\section*{Bounds on thinned-wafer thickness from carrier and adhesive variation}

A device wafer that is ground on a temporary carrier is the top layer of a three-layer stack: carrier, adhesive, wafer. When the grinder fixes the height of the whole stack, the wafer is left with whatever height the two layers beneath it do not occupy. Their thickness variations therefore pass into the wafer, where they can add or partly cancel.

\subsection*{Geometry and premises}

The chuck surface is the plane $z=0$, and all thicknesses are measured along $z$. They are evaluated over a closed disc $D$ of radius $R$, which is the same for all layers, so any edge exclusion applies to all of them alike. A point of $D$ is written $p$. The carrier thickness is $c(p)$, the adhesive thickness is $a(p)$, and the thickness of the thinned wafer is $w(p)$. The wafer is bonded with its device face toward the adhesive, and its opposite face is ground. We adopt four premises.

\begin{enumerate}
\item[P1.] The back of the carrier lies on the chuck plane throughout $D$, and $c$ is continuous.
\item[P2.] The adhesive fills the space between carrier and wafer without gaps, and the device face follows its upper surface. The function $a$ is continuous and describes the adhesive in the bonded stack.
\item[P3.] Grinding makes the exposed face a plane $z=H$, parallel to the carrier back. The wheel removes material at every point of $D$ and does not cut through the wafer anywhere.
\item[P4.] Clamping, the grinding load and debonding do not change the local thickness of any layer, apart from the material ground away. The released wafer thus keeps the thickness $w(p)$ that it had on the chuck.
\end{enumerate}

\subsection*{Total thickness variation and its properties}

A continuous function $f$ on a closed disc attains a largest and a smallest value, by the extreme value theorem. We define its total thickness variation (TTV) as the full range between them,
\begin{equation}
T[f]=\max_D f-\min_D f .
\label{eq:def}
\end{equation}
With this convention a layer that departs from its nominal thickness by $\delta$ in both directions has a TTV of $2\delta$. We abbreviate $T_c=T[c]$, $T_a=T[a]$ and $T_w=T[w]$. The derivation uses three properties of $T$.

First, adding a constant $k$ raises the maximum and the minimum by the same amount, so their difference is unchanged:
\begin{equation}
T[f+k]=T[f].
\label{eq:shift}
\end{equation}

Second, a change of sign exchanges the highest and lowest points. Since $\max(-f)=-\min f$ and $\min(-f)=-\max f$,
\begin{equation}
T[-f]=-\min f+\max f=T[f].
\label{eq:sign}
\end{equation}

Third, take two functions $f_1$ and $f_2$. At every point each lies between its own minimum and maximum, so their sum lies between the sum of the minima and the sum of the maxima. This holds in particular at the points where the sum is largest and smallest:
\begin{equation}
\begin{aligned}
\max(f_1+f_2)&\le \max f_1+\max f_2,\\
\min(f_1+f_2)&\ge \min f_1+\min f_2 .
\end{aligned}
\label{eq:extremes}
\end{equation}
Subtracting the second line from the first gives the triangle inequality for TTV,
\begin{equation}
T[f_1+f_2]\le T[f_1]+T[f_2].
\label{eq:triangle}
\end{equation}

\subsection*{Thickness of the thinned wafer}

By P1 the top of the carrier is at height $c(p)$. By P2 the device face is higher by $a(p)$, so it lies at the support height
\begin{equation}
s(p)=c(p)+a(p).
\label{eq:support}
\end{equation}
By P3 the ground face is at height $H$. The wafer occupies the space between these two faces, and by P4 it keeps that thickness after release:
\begin{equation}
w(p)=H-s(p)=H-c(p)-a(p).
\label{eq:stack}
\end{equation}
The wafer is thinnest where the support is highest and thickest where the support is lowest. Its thickness profile before grinding does not appear, because P3 replaces the original back surface everywhere.

Equation~\eqref{eq:shift} removes the constant $H$ from the TTV, and Eq.~\eqref{eq:sign} removes the minus sign:
\begin{equation}
T_w=T[H-s]=T[-s]=T[s]=T[c+a].
\label{eq:transfer}
\end{equation}
Thus $T_w$ is independent of the grinding target and of the nominal thicknesses of carrier and adhesive, as long as the variations about those nominal values stay the same. Grinding further lowers the mean thickness and leaves $T_w$ unchanged, so the variation becomes a larger fraction of the remaining wafer.

\subsection*{The two bounds}

The upper bound follows by applying Eq.~\eqref{eq:triangle} to the sum in Eq.~\eqref{eq:transfer}:
\begin{equation}
T_w\le T_c+T_a .
\label{eq:upper}
\end{equation}

For the lower bound, write the adhesive thickness as $a=s+(-c)$. The triangle inequality, together with $T[s]=T_w$ and $T[-c]=T_c$, gives
\begin{equation}
T_a\le T_w+T_c .
\label{eq:lowera}
\end{equation}
Writing the carrier thickness as $c=s+(-a)$ gives in the same way
\begin{equation}
T_c\le T_w+T_a .
\label{eq:lowerc}
\end{equation}
So $T_w$ is at least $T_a-T_c$ and also at least $T_c-T_a$. The larger of these two numbers is $|T_c-T_a|$. Under P1 to P4, for any continuous profiles,
\begin{equation}
\boxed{\;|T_c-T_a|\le T_w\le T_c+T_a\;}
\label{eq:bounds}
\end{equation}

Suppose that a specification requires $T_w\le L$. If $L\ge T_c+T_a$, every stack with these two variations passes. If $L<|T_c-T_a|$, none passes, however the carrier is oriented. Between these limits the outcome depends on the shapes of the profiles, as the examples below show.

Equations~\eqref{eq:upper} and \eqref{eq:lowera} also combine to $|T_w-T_a|\le T_c$. Replacing the carrier by a uniform one, with the adhesive profile held fixed, gives $T_w=T_a$ and therefore changes the wafer TTV by at most $T_c$.

\subsection*{Conditions for reaching the bounds}

By the definition~\eqref{eq:def}, the distance from the upper bound is
\begin{equation}
\begin{aligned}
T_c+T_a-T_w={}&(\max c+\max a-\max s)\\
&+(\min s-\min c-\min a).
\end{aligned}
\label{eq:gap}
\end{equation}
Neither bracket is negative, by Eq.~\eqref{eq:extremes}, so the upper bound is reached when both vanish. If $c$ and $a$ have a common point of maximum, $s$ equals $\max c+\max a$ there and the first bracket is zero. Conversely, if that bracket is zero, then $c+a=\max c+\max a$ at the highest point of $s$. Neither term can exceed its own maximum, so both are at their maxima there. The same argument applies to the minima. Hence $T_w=T_c+T_a$ if and only if carrier and adhesive share a thickest point and share a thinnest point.

For the lower bound take $T_a\ge T_c$; the other case follows by exchanging the layers. Apply the criterion just proved to the sum $a=s+(-c)$. Equality holds in Eq.~\eqref{eq:lowera} if and only if $s$ and $-c$ share a point of maximum and a point of minimum. Their sum $a$ is then extreme at those points too. To reach the lower bound, the thickest adhesive must lie on the thinnest carrier, the thinnest adhesive must lie on the thickest carrier, and these two places must also be the highest and lowest points of the support.

\subsection*{Two wedges cover the whole interval}

Let $x$ and $y$ be Cartesian coordinates from the center of the disc, and put $u=x/R$ and $v=y/R$, so that $D$ is the region $u^2+v^2\le1$. In the examples $T_c$ and $T_a$ are positive, and the constants $c_0$ and $a_0$ are large enough to keep both layers of positive thickness.

By the Cauchy--Schwarz inequality, a linear function $Au+Bv$ on this disc lies between $-\sqrt{A^2+B^2}$ and $+\sqrt{A^2+B^2}$. It takes these values at the two rim points along its gradient, so
\begin{equation}
T[Au+Bv]=2\sqrt{A^2+B^2}.
\label{eq:linear}
\end{equation}
Let both layers be wedges whose directions of increasing thickness enclose an angle $\varphi$, with $0\le\varphi\le\pi$:
\begin{equation}
c=c_0+\frac{T_c}{2}\,u,\qquad
a=a_0+\frac{T_a}{2}\,(u\cos\varphi+v\sin\varphi).
\label{eq:wedges}
\end{equation}
Equation~\eqref{eq:linear} confirms that their variations are $T_c$ and $T_a$. Their sum is a constant plus a linear function with $A=(T_c+T_a\cos\varphi)/2$ and $B=(T_a\sin\varphi)/2$. Using $\cos^2\varphi+\sin^2\varphi=1$, we obtain
\begin{equation}
T_w=\sqrt{T_c^2+T_a^2+2T_cT_a\cos\varphi}.
\label{eq:cosine}
\end{equation}
At $\varphi=0$ this is $T_c+T_a$, and at $\varphi=\pi$ it is $|T_c-T_a|$. In between it decreases continuously and takes every intermediate value. No narrower interval than Eq.~\eqref{eq:bounds} can therefore be deduced from $T_c$ and $T_a$ alone.

At $\varphi=\pi/2$ the result is the root sum of squares, $\sqrt{T_c^2+T_a^2}$. Every smaller angle gives a larger TTV, so the root sum of squares is not an upper bound.

For a limit $L$ inside the interval~\eqref{eq:bounds}, setting $T_w=L$ in Eq.~\eqref{eq:cosine} gives the smallest angle that passes:
\begin{equation}
\varphi_L=\arccos\frac{L^2-T_c^2-T_a^2}{2T_cT_a}.
\label{eq:angle}
\end{equation}
If we further assume that bonding leaves $\varphi$ uniformly distributed between $0$ and $\pi$, the probability of passing is the fraction of that range above $\varphi_L$,
\begin{equation}
P=1-\frac{\varphi_L}{\pi}.
\label{eq:prob}
\end{equation}
A limit set at the root sum of squares has $\varphi_L=\pi/2$ and is met by half of these wedge pairs.

The plot below shows $T_w$ from Eq.~\eqref{eq:cosine} against the angle $\varphi$ for two wedges with $T_c=1\,\mu\mathrm{m}$ and $T_a=2\,\mu\mathrm{m}$. Turning one wedge against the other carries $T_w$ through the whole interval, from the upper bound of $3.00\,\mu\mathrm{m}$ to the lower bound of $1.00\,\mu\mathrm{m}$. The curve crosses an assumed limit $L=2.5\,\mu\mathrm{m}$ at $\varphi_L=71.8$ degrees, and all larger angles pass.

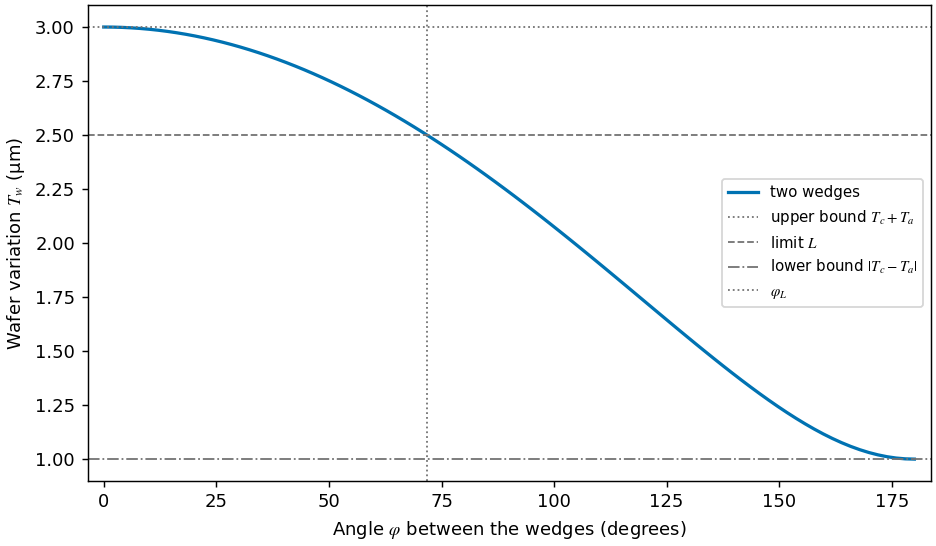

\subsection*{Profiles of different shape}

Keep the carrier wedge of Eq.~\eqref{eq:wedges}, but let the adhesive be a bowl that thickens toward the rim, $a=a_0+T_a(u^2+v^2)$. Completing the square in $u$ gives
\begin{equation}
s=c_0+a_0-T_au_0^2+T_a\left[(u+u_0)^2+v^2\right],
\qquad u_0=\frac{T_c}{4T_a}.
\label{eq:square}
\end{equation}
The square bracket is the squared distance from the point $(-u_0,0)$. Its largest value on the disc is $(1+u_0)^2$, at the rim point $(1,0)$. For $u_0\le1$ the point $(-u_0,0)$ belongs to the disc and the smallest value is zero. For $u_0>1$ the smallest value is $(u_0-1)^2$, and the difference between largest and smallest is $4u_0$. Multiplying by $T_a$,
\begin{equation}
T_w=
\begin{cases}
T_a\left(1+\dfrac{T_c}{4T_a}\right)^2, & T_c\le4T_a,\\[2ex]
T_c, & T_c>4T_a .
\end{cases}
\label{eq:bowl}
\end{equation}
In the first case $T_w$ exceeds $T_a$, and $T_w-T_c=T_a(1-u_0)^2$ is not negative. In both cases, then, the wafer varies at least as much as the less uniform layer. Because the bowl is rotationally symmetric, turning the carrier does not change this result.

Opposed extremes alone do not ensure the lower bound. Take $a=a_0+T_au/2$ and $c=c_0-T_cu^3/2$, with $T_c\le T_a<3T_c$. The thickest adhesive lies on the thinnest carrier at $u=1$, and the reverse holds at $u=-1$. The varying part of the support, $(T_au-T_cu^3)/2$, is odd in $u$ and is not negative for $0\le u\le1$. Its derivative $(T_a-3T_cu^2)/2$ changes from positive to negative at $u_*=\sqrt{T_a/(3T_c)}$, which lies inside the rim. The extremes are thus at $\pm u_*$, and
\begin{equation}
T_w=T_au_*-T_cu_*^3=\frac{2T_a}{3}\sqrt{\frac{T_a}{3T_c}} .
\label{eq:cubic}
\end{equation}
This exceeds $T_a-T_c$, the difference in support height between $u=1$ and $u=-1$, because the support is higher at $u_*$ than at $u=1$.

\subsection*{A ground face that is not parallel}

Replace the plane in P3 by the surface $z=H+g(p)$, where $g$ is a continuous grinding error with variation $T_g=T[g]$, and keep the other premises. Then $w=H+g-s$, so $T_w=T[s-g]$. The proof of Eq.~\eqref{eq:bounds} holds for any two continuous functions. Applied to $s$ and $-g$, it gives
\begin{equation}
\bigl|T[s]-T_g\bigr|\le T_w\le T[s]+T_g .
\label{eq:twostep}
\end{equation}
The support variation $T[s]$ still lies between $|T_c-T_a|$ and $T_c+T_a$. Insert the smaller limit in $T[s]-T_g$, and the larger limit in $T_g-T[s]$ and $T[s]+T_g$. Since a TTV cannot be negative,
\begin{equation}
\max\bigl(0,\;|T_c-T_a|-T_g,\;T_g-T_c-T_a\bigr)\le T_w\le T_c+T_a+T_g .
\label{eq:three}
\end{equation}
For $T_g=0$ this reduces to Eq.~\eqref{eq:bounds}.

\subsection*{Local thickness and via reveal}

Return to the parallel ground face, and write $U=T_c+T_a$. Suppose that grinding stops when the wafer thickness at the center reaches a value $w_0$. No two points of the wafer differ in thickness by more than $T_w$, and $T_w\le U$, so
\begin{equation}
w_0-U\le w(p)\le w_0+U .
\label{eq:local}
\end{equation}
Both ends can be reached. If both layers are parabolic bowls, $w=w_0-U(u^2+v^2)$; if both are parabolic domes, $w=w_0+U(u^2+v^2)$.

Let through-silicon vias extend to a uniform depth $d$ from the device face. The silicon covering their tips after grinding has thickness $w-d$. By Eq.~\eqref{eq:local}, the smallest center thickness that guarantees a cover of at least $m$ for all profiles is
\begin{equation}
w_0=d+m+U .
\label{eq:target}
\end{equation}
With this target the cover lies between $m$ and $m+2U$.

Assume next that a reveal etch removes a uniform silicon thickness $e$ and leaves the vias intact. Their tips then protrude by $\eta=e-(w-d)$. A protrusion of at least $\eta_0$ under the thickest possible cover requires
\begin{equation}
e=m+2U+\eta_0,
\qquad\text{which gives}\qquad
\eta_0\le\eta\le\eta_0+2U .
\label{eq:etch}
\end{equation}
We take $d>\eta_0+2U$, so that silicon remains everywhere. On a single wafer the protrusions differ by at most $T_w$. The window $2U$ applies across all admissible wafers, because the center may be the thickest point of one and the thinnest point of another.

\subsection*{Numerical illustration}

Take a glass carrier with $T_c=1\,\mu\mathrm{m}$ and an adhesive with $T_a=2\,\mu\mathrm{m}$. Under P1 to P4, Eq.~\eqref{eq:bounds} gives
\begin{equation}
1.00\,\mu\mathrm{m}\le T_w\le 3.00\,\mu\mathrm{m}.
\label{eq:numbers}
\end{equation}
The table evaluates Eqs.~\eqref{eq:cosine}, \eqref{eq:bowl} and \eqref{eq:cubic} for model profiles that all have these same two variations.

\begin{center}
\begin{tabular}{llc}
\hline
Carrier & Adhesive & $T_w$ ($\mu$m)\\
\hline
wedge & wedge, $\varphi=0$ & 3.00\\
wedge & wedge, $\varphi=\pi/4$ & 2.80\\
wedge & wedge, $\varphi=\pi/2$ & 2.24\\
wedge & wedge, $\varphi=3\pi/4$ & 1.47\\
wedge & wedge, $\varphi=\pi$ & 1.00\\
wedge & bowl & 2.53\\
cubic & opposed wedge & 1.09\\
\hline
\end{tabular}
\end{center}

An assumed specification $L=2.5\,\mu\mathrm{m}$ lies inside the interval~\eqref{eq:numbers}, so the outcome depends on shape. The root sum of squares, $2.24\,\mu\mathrm{m}$, is below this limit, yet the wedge and bowl combination fails it. Two wedges pass when their angle is at least $71.8$ degrees, which for random orientation has probability $0.60$. To guarantee the specification for all profiles with this carrier, the adhesive variation must be reduced to $L-T_c=1.50\,\mu\mathrm{m}$ or less. With the original layers and an assumed grinding error $T_g=0.5\,\mu\mathrm{m}$, Eq.~\eqref{eq:three} widens the interval, which then runs from $0.50$ to $3.50\,\mu\mathrm{m}$.

For via reveal with a parallel ground face, assume a via depth $d=50\,\mu\mathrm{m}$, a minimum cover $m=2\,\mu\mathrm{m}$ and a minimum protrusion $\eta_0=1\,\mu\mathrm{m}$. Equation~\eqref{eq:target} sets the center target of this model at $w_0=55.0\,\mu\mathrm{m}$, and the local thickness after grinding lies between $52.0$ and $58.0\,\mu\mathrm{m}$. Equation~\eqref{eq:etch} calls for an etch of $9.0\,\mu\mathrm{m}$. The vias then protrude by between $1.0$ and $7.0\,\mu\mathrm{m}$, with a spread of at most $3.0\,\mu\mathrm{m}$ on any one wafer.